Monomer–dimer balance of metal trihalide etch products and its inference from mean-mass readings

Premises and conventions

A trihalide etch product is present as the monomer MX₃ and the dimer M₂X₆, with partial pressures p_mon and p_dim. The total halide pressure is p = p_mon + p_dim; other gases are not counted in p. The dimer has mass m_D and the monomer m_D/2, and m is the mean mass per halide molecule, averaged by number. The dissociated fraction α is the fraction of the halide's metal atoms that are bound in monomers.

The constant of the reaction M₂X₆ ⇌ 2 MX₃ is K = p_mon²/p_dim and has the dimension of a pressure. ΔH and ΔS are the standard enthalpy and entropy of dissociation per mole of dimer, for the standard pressure p° = 100 kPa. R is the gas constant. Three premises are used.

P1. The gas is an ideal mixture at one temperature T. Monomer and dimer are in chemical equilibrium, and the halide takes no other form, gaseous or condensed.

P2. ΔH and ΔS are independent of temperature over the range considered.

P3. Readings of m have independent errors of zero mean and standard deviation σ_m, which are carried to first order. Temperature and pressure are free of error. The sign ± denotes one standard deviation.

Statement 5 relaxes P2 and the last assumption on temperature and pressure.

Statements

1. Balance. The dissociated fraction and the mean mass are

α = √[K/(K + 4p)],  m = m_D/(1 + α),  (1)

with

K = p° exp(ΔS/R − ΔH/(RT)).  (2)

2. Inversion. A reading in the interval m_D/2 < m < m_D fixes α and the quantity y = ln(K/p):

α = m_D/m − 1,  y = ln[4α²/(1 − α²)].  (3)

Readings at two or more temperatures are needed to separate ΔH from ΔS.

3. Error of one reading. The standard deviations of α and y are

σ_α = (1 + α)² σ_m/m_D,  σ_y = G σ_m/m_D,  G = 2(1 + α)/[α(1 − α)].  (4)

The gain G diverges at both ends of the interval. Its minimum is 6 + 4√2 = 11.7, reached at α = √2 − 1, where m = m_D/√2.

4. Parameters and prediction. Let N readings mᵢ be taken at one pressure p and at different temperatures Tᵢ, and let yᵢ and σᵢ be the values of y and σ_y for reading i. With x = 1/T and the weights wᵢ = 1/σᵢ², define

W = Σwᵢ,  x₀ = Σwᵢxᵢ/W,  uᵢ = xᵢ − x₀,  Q = Σwᵢuᵢ².

The weighted least-squares line is

ŷ(x) = a − b(x − x₀),  a = Σwᵢyᵢ/W,  b = −Σwᵢuᵢyᵢ/Q,  (5)

and it gives

ΔH = Rb,  ΔS = R[a + bx₀ − ln(p°/p)].  (6)

The standard deviations of these two estimates and their correlation coefficient are

σ_H = R/√Q,  σ_S = R√(1/W + x₀²/Q),  r = x₀/√(x₀² + Q/W).  (7)

At any temperature covered by P2, and at the same pressure, the predicted fraction is α = 1/√[1 + 4 exp(−ŷ)], with

σ_ŷ² = 1/W + (x − x₀)²/Q,  σ_α/α = (1 − α²) σ_ŷ/2.  (8)

5. Shared errors. If each yᵢ is displaced by fᵢ, then at fixed weights the slope and the prediction move by

δb = −Σwᵢuᵢfᵢ/Q,  δŷ(x) = Σlᵢfᵢ,  lᵢ = wᵢ[1/W + (x − x₀)uᵢ/Q].  (9)

(a) Pressure scale. If the true pressure is (1 + ε)p in all readings and at the point of prediction, ΔH and the predicted α are unaffected. The true K is 1 + ε times the inferred one, and the true ΔS exceeds the inferred one by R ln(1 + ε).

(b) Thermometer offset. If all N temperatures are read too high by δT, then to first order fᵢ = −b xᵢ² δT.

(c) Heat capacity. If the reaction has a constant heat capacity change ΔC_p, contrary to P2, the straight-line prediction at temperature T exceeds the true y by

(ΔC_p/R)[Σlᵢ g(Tᵢ) − g(T)],  g(T) = ln(T/T₀) + T₀/T − 1,  T₀ = 1/x₀.  (10)

Problem

Aluminium chloride is present above a wafer at 60 °C (333.15 K) with a product pressure of 1 mTorr (0.133 Pa), and the gas has the temperature of the wafer. The atomic masses are given as 26.98 amu for Al and 35.45 amu for Cl, so that m_D = 266.66 amu.

The following readings are made for the exercise. They describe a model gas that obeys P1 to P3, and all values inferred from them belong to that model. At the wafer the mean mass reads 266.2 amu. In a heated cell at the same pressure it reads:

T (K) | m (amu)
420 | 252.1
440 | 234.0
460 | 209.9
480 | 177.9
500 | 154.8

Each reading has σ_m = 1.0 amu. Find ΔH and ΔS, the dissociated fraction at the wafer, and the temperature of half dissociation, each with its uncertainty. Then find the effect of an assumed pressure scale error ε = 0.05, an assumed offset δT = 1 K of the cell thermometer, and an assumed heat capacity change ΔC_p/R = −2.

Solution

The wafer reading. Equations (3) and (4) give α = 0.0017 ± 0.0038. The uncertainty exceeds the value, so this reading does not distinguish the gas from pure dimer. It lies closer to m_D than σ_m, and y is singular at m_D, so a first-order error cannot be assigned to its y. It is left out of the fit.

The cell readings. The reading nearest to an end of the interval in statement 2 lies 14.6 σ_m inside it. Equations (3) and (4) give:

T (K) | α | y | G | σ_y
420 | 0.0578 | -4.313 | 38.9 | 0.146
440 | 0.1396 | -2.532 | 19.0 | 0.071
460 | 0.2704 | -1.153 | 12.9 | 0.048
480 | 0.4989 | 0.282 | 12.0 | 0.045
500 | 0.7226 | 1.475 | 17.2 | 0.064

Equal mass errors thus give unequal weights: the reading at 480 K counts 10.5 times as much as the one at 420 K.

The parameters. The sums are W = 1408, x₀ = 0.0021332 K⁻¹ and Q = 1.294 × 10⁻⁵ K⁻², so that T₀ = 468.8 K. Equation (5) gives a = -0.499 and b = 1.502 × 10⁴ K. From (6) and (7),

ΔH = 124.9 ± 2.3 kJ/mol,
ΔS = 149.8 ± 4.9 J/(mol K),
r = 0.9990.

The residual sum χ² = Σwᵢ[yᵢ − ŷ(xᵢ)]² is 2.64. Its expectation for a linear fit of two parameters under P3 is N − 2 = 3.

The wafer. At the wafer temperature ŷ = -13.55 ± 0.24, so that K = 1.7 × 10⁻⁷ Pa and

α = 5.7 × 10⁻⁴, with a relative uncertainty of 12 %.

The slope term of (8) supplies 98.8 % of the variance of ŷ. The uncertainty of α is 54 times smaller than that of the direct reading. The predicted mean mass, 266.51 amu, agrees with the direct reading within σ_m.

The plot below shows the predicted α against temperature at 1 mTorr, together with the five cell readings and the two curves obtained by moving ŷ up and down by three standard deviations. The curves lie close together over the range of the cell and spread apart toward the wafer temperature. There all three lie well below the standard deviation of the direct reading, σ_α = 0.0038, so that reading cannot resolve the fraction that the fit predicts.

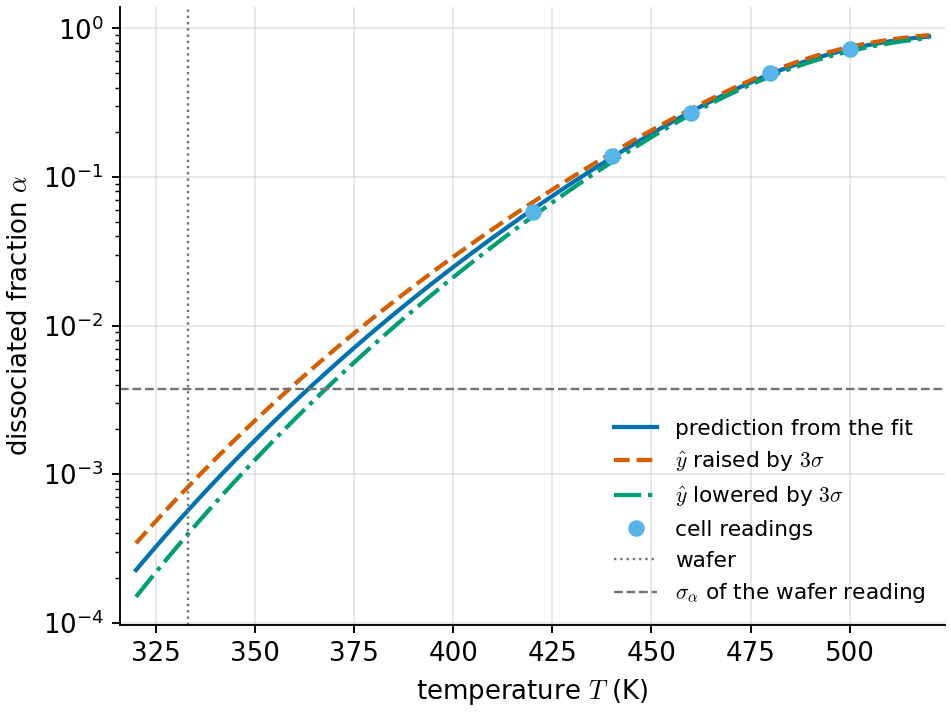

The correlation is essential to this result. Treating ΔH and ΔS as independent in (2) would give √(σ_S² + σ_H²/T²)/R = 1.02 for the uncertainty of ŷ, which is 4.2 times the value from (8).

Half dissociation. By (1), α = 1/2 requires K = 4p/3. At the given pressure this happens where ŷ = ln(4/3), that is, at 1/T = x₀ + [a − ln(4/3)]/b. An error δŷ of the line at this point moves 1/T by δŷ/b, so the temperature has the standard deviation T²σ_ŷ/b. The result is T = 480.6 ± 0.5 K. At the wafer temperature, half dissociation would require the pressure to fall to three quarters of K, that is, to 1.3 × 10⁻⁷ Pa.

Shared errors. The pressure scale error makes the true ΔS larger than the inferred one by 0.41 J/(mol K) and leaves α at the wafer unchanged.

The offset of the cell thermometer raises the inferred ΔH by 0.54 kJ/mol. With the wafer temperature taken as correct, it lowers ŷ at the wafer by 0.12, and by (8) it lowers the predicted α by 6.2 %.

The heat capacity change displaces the cell values by amounts with Σwᵢfᵢ² = 0.015, so every displacement is smaller than the standard deviation of its reading. At the wafer it makes the straight-line ŷ too high by 0.12, and the predicted α too high by 6.1 %.

Each of the last two shifts of ŷ is smaller in magnitude than σ_ŷ at the wafer. Raising ŷ by three standard deviations and by the magnitudes of both shifts gives α = 9.3 × 10⁻⁴. Even then, fewer than one in a thousand of the aluminium atoms in the model gas at the wafer are bound in monomers.

Proofs

Statement 1. Consider an amount of halide that would form n molecules if it were all dimer. It contains 2αn monomers and (1 − α)n dimers, or (1 + α)n molecules in all. By Dalton's law,

p_mon = 2αp/(1 + α),  p_dim = (1 − α)p/(1 + α).

Insertion into the definition of K gives

K = 4α²p/(1 − α²).  (11)

The right side rises monotonically from zero to infinity as α goes from 0 to 1, so there is one root in that range. Rearranging to α²(K + 4p) = K gives the first part of (1). The total mass n m_D is shared among (1 + α)n molecules, which gives the second.

In an ideal mixture each species has the molar chemical potential μ = μ° + RT ln(p_j/p°), where p_j is its partial pressure. Equilibrium requires 2μ_mon = μ_dim. With 2μ°_mon − μ°_dim = ΔH − TΔS, this becomes RT ln(K/p°) = −(ΔH − TΔS), which is (2).

Statement 2. The second part of (1) maps 0 < α < 1 one to one onto m_D/2 < m < m_D. Solving it for α and taking the logarithm of (11) gives (3). By (2), readings at a single temperature depend on the parameters through the one combination ΔS − ΔH/T, whatever their pressures. A second temperature supplies a second, independent combination.

Statement 3. Differentiation of (3) gives

dα/dm = −m_D/m² = −(1 + α)²/m_D,
dy/dα = 2/α + 2α/(1 − α²) = 2/[α(1 − α²)].

The product is dy/dm = −G/m_D, and the magnitudes of dα/dm and dy/dm, multiplied by σ_m, give (4). Further,

d ln G/dα = (α² + 2α − 1)/[α(1 − α²)].

Between 0 and 1 this changes sign once, from negative to positive, at α = √2 − 1. There 1 + α = √2 and α(1 − α) = √2(√2 − 1)², so that G = 2(√2 + 1)² = 6 + 4√2.

Statement 4. By (2),

y = ln(p°/p) + ΔS/R − (ΔH/R)x,

which under P2 is a straight line in x. Comparison with ŷ(x) gives (6). The definition of x₀ makes Σwᵢuᵢ = 0. The conditions for a minimum of Σwᵢ(yᵢ − a + buᵢ)² therefore separate into Σwᵢyᵢ − aW = 0 and Σwᵢuᵢyᵢ + bQ = 0, which is (5).

The weights depend on the readings, but in these conditions an error of a weight multiplies a residual, which is itself of first order. To first order the weights are therefore constants, and a and b are linear in the independent yᵢ, whose variances are 1/wᵢ. Hence

var(a) = Σwᵢ/W² = 1/W,
var(b) = Σwᵢuᵢ²/Q² = 1/Q,
cov(a, b) = −Σwᵢuᵢ/(WQ) = 0.

Applied to (6), these give σ_H, σ_S and cov(ΔH, ΔS) = R²x₀/Q. Division of the covariance by σ_H σ_S gives r. Applied to ŷ = a − b(x − x₀), they give the first part of (8). The second part follows from the reciprocal of dy/dα, in the form d ln α/dy = (1 − α²)/2.

Statement 5. The estimates (5) are linear in the yᵢ, so replacing yᵢ by yᵢ + fᵢ gives (9).

(a) By (3) the yᵢ are computed from the masses alone. The pressure therefore does not enter a, b or the α predicted for the same pressure. It enters through K = p exp(y) and through the logarithm in (6), and replacing p by (1 + ε)p there gives the stated changes.

(b) The true reciprocal temperature of reading i is 1/(Tᵢ − δT), which is xᵢ + xᵢ²δT to first order. The line has slope −b, so the value entered at xᵢ is displaced by −b xᵢ² δT.

(c) With constant ΔC_p, the enthalpy is ΔH(T₀) + ΔC_p(T − T₀) and the entropy is ΔS(T₀) + ΔC_p ln(T/T₀). Insertion into (2) adds (ΔC_p/R)g(T) to the straight line. The data are then displaced by fᵢ = (ΔC_p/R)g(Tᵢ), and by (9) the prediction moves by (ΔC_p/R)Σlᵢ g(Tᵢ). The true value at T moves by (ΔC_p/R)g(T), and the difference of the two is (10).